# Common shifts and splitting in the 1s→2s excitation of helium

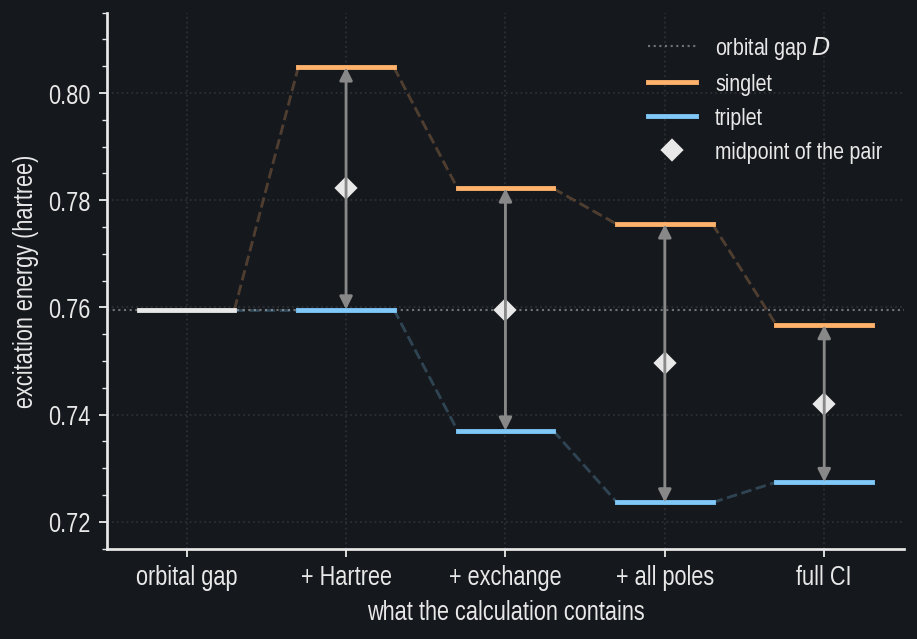

**Figure 1.** Singlet and triplet energies of the helium 1s→2s excitation, with one ingredient added per column. *Orbital gap*: difference $D$ between the 2s and 1s orbital energies in exchange-only Kohn–Sham theory. *+ Hartree*: the electrostatic response of the total density is added, to first order and for this transition alone. *+ exchange*: the exact-exchange response is added at the same level. *+ all poles*: the same response equation is solved in full, with all transitions in a Gaussian basis coupled. *Full CI*: configuration interaction for both electrons in a basis of s, p and d functions, without relativity or nuclear motion. Completing this basis would raise both CI levels by about 0.001 hartree and leave their separation nearly unchanged. Arrows mark the splitting; dashed lines only connect the levels.

The orbital gap is a single level because the orbital energies do not distinguish the two spin states. The Hartree response separates them by acting on one state only. In the triplet, the density changes of the two spins cancel, so there is no net charge to respond to, and the blue level stays on the dotted line. In the singlet they add, and the orange level rises by $2K$, where $K$ is the electrostatic interaction of the product $\varphi_{1s}\varphi_{2s}$ with itself. Although $K$ is customarily called an exchange integral, the full first-order splitting is present before the exchange response enters. Exchange then lowers both levels by the same amount: the second and third arrows have equal length, and the midpoint drops onto the dotted line. This follows from exchange acting only between equal spins. It removes each electron's response to its own density change, which costs $K$ in either state. What remains is the field of the other electron, which contributes $+K$ in the singlet and $-K$ in the triplet. The new singlet level therefore lies exactly at the height of the previous midpoint.

The last two columns can be read with the same division into a common shift, followed by the diamonds, and a splitting, given by the arrows. Solving the response equation in full lowers the singlet by about 0.007 hartree and the triplet by about 0.013 hartree, which is a common shift of $-0.010$ hartree with each level displaced 0.003 hartree away from the midpoint. The two parts have different origins. Reversing the sign of the interaction turns the singlet equation into the triplet one, so even orders in the interaction move the pair together and only odd orders change its splitting. Correlation, included in the CI, reverses the widening. The singlet falls by about 0.019 hartree while the triplet rises by about 0.004 hartree, equivalent to a further common shift of $-0.0075$ hartree and a displacement of each level by 0.0115 hartree towards the midpoint. The third arrow is thus closer in length to the CI arrow than the fourth is, because neglecting the other transitions partly offsets neglecting correlation. The size of the missing effect can be expressed in the single-transition picture, where an additional response between opposite spins, with matrix element $c$, changes the splitting to $2K+2c$. Half the difference in length between the fifth and third arrows gives $c\approx-0.008$ hartree, a weakening of the opposite-spin interaction $K$ by roughly one third. This is an effective value: it also absorbs the errors of the exchange-only orbitals and of the single-transition treatment.